# Korringa ratio with Stoner enhancement: two sites, then a Fermi sea

Does an exchange-enhanced metal relax its nuclei faster or more slowly than its Knight shift suggests? Two metal sites suffice to show, within the random phase approximation (RPA), that either can happen. Cover the text below each **Predict** line until you have an answer.

## 1. The model

Two identical sites have one orbital each. The orbital energy is $\varepsilon_0$, measured from the chemical potential and including the mean Hartree shift. Hopping $-t$ with $t>0$ joins the sites. Each site also couples to its own noninteracting reservoir with a flat, wide band, which gives every site level the half-width $\Gamma$. Electrons on the same site repel with energy $U$.

A nucleus of spin 1/2 on site 1 couples through $A\,\mathbf I\cdot\mathbf s_1$, where $\mathbf I$ and $\mathbf s_1$ are dimensionless spins. The electronic state is paramagnetic. Responses are taken to leading order at low temperature, with the nuclear frequency $\omega$ satisfying $\hbar\omega\ll k_BT$.

The even and odd orbitals have energies $\varepsilon_0-t$ and $\varepsilon_0+t$. Each has the density of states per spin at the chemical potential, and the filling per spin,

$$\rho(\varepsilon)=\frac{1}{\pi}\frac{\Gamma}{\varepsilon^2+\Gamma^2},\qquad n(\varepsilon)=\frac12-\frac1\pi\arctan\frac{\varepsilon}{\Gamma}.$$

Write $\rho_\pm=\rho(\varepsilon_0\pm t)$. The density of states on one site is $\bar\rho=(\rho_++\rho_-)/2$.

## 2. Two static responses

Define $\chi^0$ as the rise of the filling per spin divided by the lowering $h$ of that spin's site energy, at $U=0$. There are two patterns: both sites lowered ($q=0$), or site 1 lowered and site 2 raised ($q=\pi$).

**Predict:** which pattern uses the density of states at two energies, and which uses all energies between them?

For $q=0$ both orbitals move down by $h$. Since $-dn/d\varepsilon=\rho$,

$$\chi^0_0=\bar\rho .$$

For $q=\pi$ the orbital energies become $\varepsilon_0\pm r$ with $r=\sqrt{t^2+h^2}$. The filling difference between the sites is $(h/r)[n(\varepsilon_0-r)-n(\varepsilon_0+r)]$. Half of it is the change on site 1, so to first order in $h$

$$\chi^0_\pi=\frac{n(\varepsilon_0-t)-n(\varepsilon_0+t)}{2t}=\frac{1}{2t}\int_{\varepsilon_0-t}^{\varepsilon_0+t}\rho(\varepsilon)\,d\varepsilon .$$

The uniform response averages $\rho$ over the two ends of an interval; the staggered response averages it over the whole interval. Their ratio is

$$g=\frac{\chi^0_\pi}{\chi^0_0}=\frac{\arctan\frac{\varepsilon_0+t}{\Gamma}-\arctan\frac{\varepsilon_0-t}{\Gamma}}{2\pi t\,\bar\rho}.$$

If $\rho$ is concave on the interval, then $g>1$; if it is convex, then $g<1$. The second derivative of the Lorentzian changes sign at $|\varepsilon|=\Gamma/\sqrt3$. Moving the level therefore switches the favoured pattern.

## 3. The Korringa constant at $U=0$

Let $\gamma_e>0$ be the magnitude of the electron gyromagnetic ratio and $\gamma_n$ the nuclear one. The electron Zeeman energy is $\hbar\gamma_eBs_z$ and the nuclear one is $-\hbar\gamma_nB(1+K)I_z$, where $K$ is the Knight shift. A field shift of the reservoir levels leaves the width $\Gamma$ unchanged, because their bands are flat and wide. The field then induces $\langle s_z\rangle=-\tfrac12\hbar\gamma_eB\chi_0$ on each site, where $\chi_0$ is the uniform response. Hence

$$K=\frac{A\gamma_e}{2\gamma_n}\chi_0 .$$

For relaxation, Fermi's golden rule uses the flip matrix element $A/2$ and the thermal integral $\int f(1-f)\,d\varepsilon=k_BT$, where $f$ is the Fermi function. Adding the upward and downward nuclear rates gives, at $U=0$,

$$\frac1{T_1}=\frac{\pi}{\hbar}A^2\bar\rho^{\,2}k_BT .$$

**Predict:** which quantities survive in $K^2T_1T$?

The coupling $A$ and the density of states cancel:

$$K^2T_1T=S_0,\qquad S_0=\frac{\hbar}{4\pi k_B}\left(\frac{\gamma_e}{\gamma_n}\right)^2 .$$

Define the Korringa ratio as $\mathcal R=S_0/(K^2T_1T)$. It equals 1 at $U=0$.

## 4. Switch on the repulsion

An up electron feels the energy $U n_\downarrow$ on its site. In a spin response $\delta n_\downarrow=-\delta n_\uparrow$, so the induced spin density lowers the up level further. Solving $\delta n_\uparrow=\chi^0_q(h+U\delta n_\uparrow)$, and extending the same relation to frequency $\omega$, gives the RPA response

$$\chi_q(\omega)=\frac{\chi^0_q(\omega)}{1-U\chi^0_q(\omega)} .$$

Let $\alpha=U\bar\rho$. The paramagnetic state requires $\alpha<1$ and $\alpha g<1$. The Knight shift is enhanced by $1/(1-\alpha)$.

**Predict:** does the relaxation rate of pattern $q$ acquire its denominator once or twice?

The fluctuation-dissipation theorem gives

$$\frac1{T_1}=\frac{A^2k_BT}{\hbar}\lim_{\omega\to0}\frac{\operatorname{Im}\chi_{11}(\omega)}{\hbar\omega},\qquad \chi_{11}=\frac{\chi_0+\chi_\pi}{2}.$$

Expanding the RPA response to first order in $\operatorname{Im}\chi^0_q$ produces

$$\operatorname{Im}\chi_q=\frac{\operatorname{Im}\chi^0_q}{(1-U\chi^0_q)^2},$$

with the static $\chi^0_q$ in the denominator. It appears squared.

The low-frequency slopes $\operatorname{Im}\chi^0_q/(\hbar\omega)$ come from electron-hole pairs at the chemical potential. Pairs within one orbital contribute to $q=0$, and pairs between the two orbitals to $q=\pi$:

$$\frac{\pi}{2}(\rho_+^2+\rho_-^2)\quad(q=0),\qquad \pi\rho_+\rho_-\quad(q=\pi).$$

Dividing by their sum gives the weights

$$w_\pi=\frac{2\rho_+\rho_-}{(\rho_++\rho_-)^2},\qquad w_0=1-w_\pi .$$

Now divide the rate by $K^2$. The factor $(1-\alpha)^2$ from the Knight shift cancels the enhancement of the uniform pattern:

$$\boxed{\mathcal R=w_0+w_\pi\left(\frac{1-\alpha}{1-\alpha g}\right)^2}$$

For $\alpha>0$ this is below 1 when $g<1$ and above 1 when $g>1$. This is the closed-form RPA solution of the two-site model.

## 5. Put in numbers

Take an assumed Stoner parameter $\alpha=$ 0.9, an assumed half-width $\Gamma=$ 0.5 eV and an assumed hopping $t=$ 0.15 eV. Compare two assumed level positions, $\varepsilon_0=$ 0 eV and $\varepsilon_0=$ 0.5 eV. In each case $U=\alpha/\bar\rho$ is adjusted to keep $\alpha$ fixed.

The curvature of $\rho$ changes sign at 0.289 eV. The first interval lies inside this energy, the second beyond it.

**Predict:** which level position gives $\mathcal R>1$?

| $\varepsilon_0$ (eV) | $U$ (eV) | $g$ | $w_\pi$ | $\mathcal R$ |
|---|---|---|---|---|
| 0 | 1.54 | 1.06 | 0.500 | 2.77 |
| 0.5 | 2.71 | 0.973 | 0.459 | 0.838 |

The centred level favours the staggered pattern and gives $\mathcal R>1$. The shifted level favours the uniform pattern and gives $\mathcal R<1$. Both cases have the same Knight-shift enhancement, 10.

The Korringa ratio $\mathcal R$ of the two-site model is plotted against the level position $\varepsilon_0$ for three values of $\alpha$, with $\Gamma=$ 0.5 eV and $t=$ 0.15 eV held fixed and $U$ adjusted at each point to keep $\alpha$ constant. All three curves pass through 1 at the same level position, where $g=1$. A larger $\alpha$ moves the ratio further from 1 on either side of this crossing.

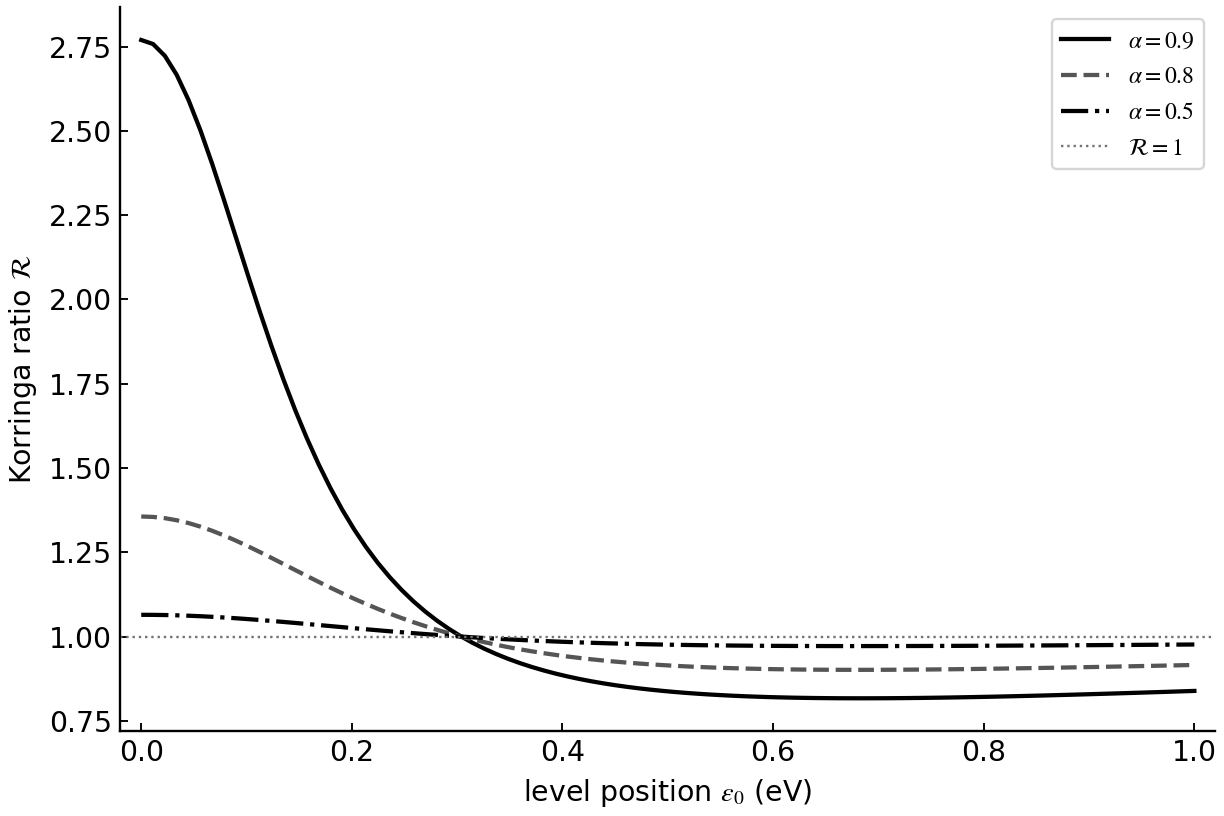

## 6. From two patterns to a Fermi sea

In a crystal with one site per primitive cell and one orbital per site, an on-site interaction and a $q$-independent hyperfine coupling, the same steps apply to every wavevector. Let $G(q)=\chi^0_q/\chi^0_0$, and let $w_q$ be the normalized low-frequency slope of $\operatorname{Im}\chi^0_q$. Then

$$\mathcal R=\sum_q w_q\left(\frac{1-\alpha}{1-\alpha G(q)}\right)^2,\qquad \sum_q w_q=1 .$$

The two-site result is this sum with two terms. The free-electron gas with a contact interaction has the same structure, with an integral over wavevectors.

**Predict:** what weight does a spherical Fermi surface give to wavevectors of length $q$?

A low-energy spin flip connects two points on the Fermi sphere of radius $k_F$, so $q<2k_F$. Energy conservation fixes the angle between $\mathbf k$ and $\mathbf q$, and the angular integral of the delta function gives a factor $1/q$. The volume element gives $q^2dq$. With $x=q/2k_F$, the normalized weight is $2x\,dx$ on $0<x<1$.

For the static response, the angular integral over the filled sphere leaves an integral over $y=k/k_F$:

$$G(x)=\frac1{2x}\int_0^1 y\ln\left|\frac{y+x}{y-x}\right|dy
=\frac12\left[1+\frac{1-x^2}{2x}\ln\left|\frac{1+x}{1-x}\right|\right].$$

The general sum becomes

$$\boxed{\frac{S_0}{K^2T_1T}=2(1-\alpha)^2\int_0^1\frac{x\,dx}{[1-\alpha G(x)]^2}}$$

Expanding the logarithm for $0<x<1$ gives

$$G(x)=1-\sum_{j=1}^{\infty}\frac{x^{2j}}{4j^2-1}.$$

Every correction is negative, so $G<1$ and the ratio is below 1 for $0<\alpha<1$. Keeping the first correction gives $G\le1-x^2/3$. Inserting this upper bound for $G$ makes the integral elementary:

$$\mathcal R\le\frac{3(1-\alpha)}{3-2\alpha}.$$

At $\alpha=$ 0.9 the full integral gives $\mathcal R=$ 0.231, and the bound gives 0.250.

## 7. Compare the two systems

**Predict:** as $\alpha\to1$ with $G<1$ away from $q=0$, do both systems reach $\mathcal R=0$?

The Fermi sea does, because its upper bound vanishes. The two-site model with $g<1$ stops at $w_0$, since its uniform pattern keeps a finite share of the relaxation. For the shifted level that floor is 0.541. In the Fermi sea the weight $2x\,dx$ vanishes towards $q=0$.

The opposite case needs care. A maximum of $G$ at finite $q$ raises $\mathcal R$ above 1 if its weighted contribution is large enough. Test this on an assumed three-pattern system at the same $\alpha$:

- The uniform pattern has $G=1$ and weight 0.100.
- The peak has $G=$ 1.05 and weight 0.1.
- The remainder has $G=$ 0.5 and weight 0.8.

**Predict:** is $\mathcal R$ above 1?

The sum is 0.457, below 1 despite the peak. Now hold the weights and the values of $G$ fixed and let $\alpha$ approach the reciprocal of the peak value, 0.952. The peak's denominator tends to zero while its weight stays finite, so $\mathcal R$ grows without bound and passes 1.

There is also a sufficient condition away from that instability. The function $(1-\alpha G)^{-2}$ is convex for $\alpha G<1$. Jensen's inequality then gives $\mathcal R\ge1$ whenever the weighted mean of $G$ is at least 1. Two quantities therefore decide the Korringa ratio at given $\alpha$: the shape of the static response and the relaxation weight at each wavevector.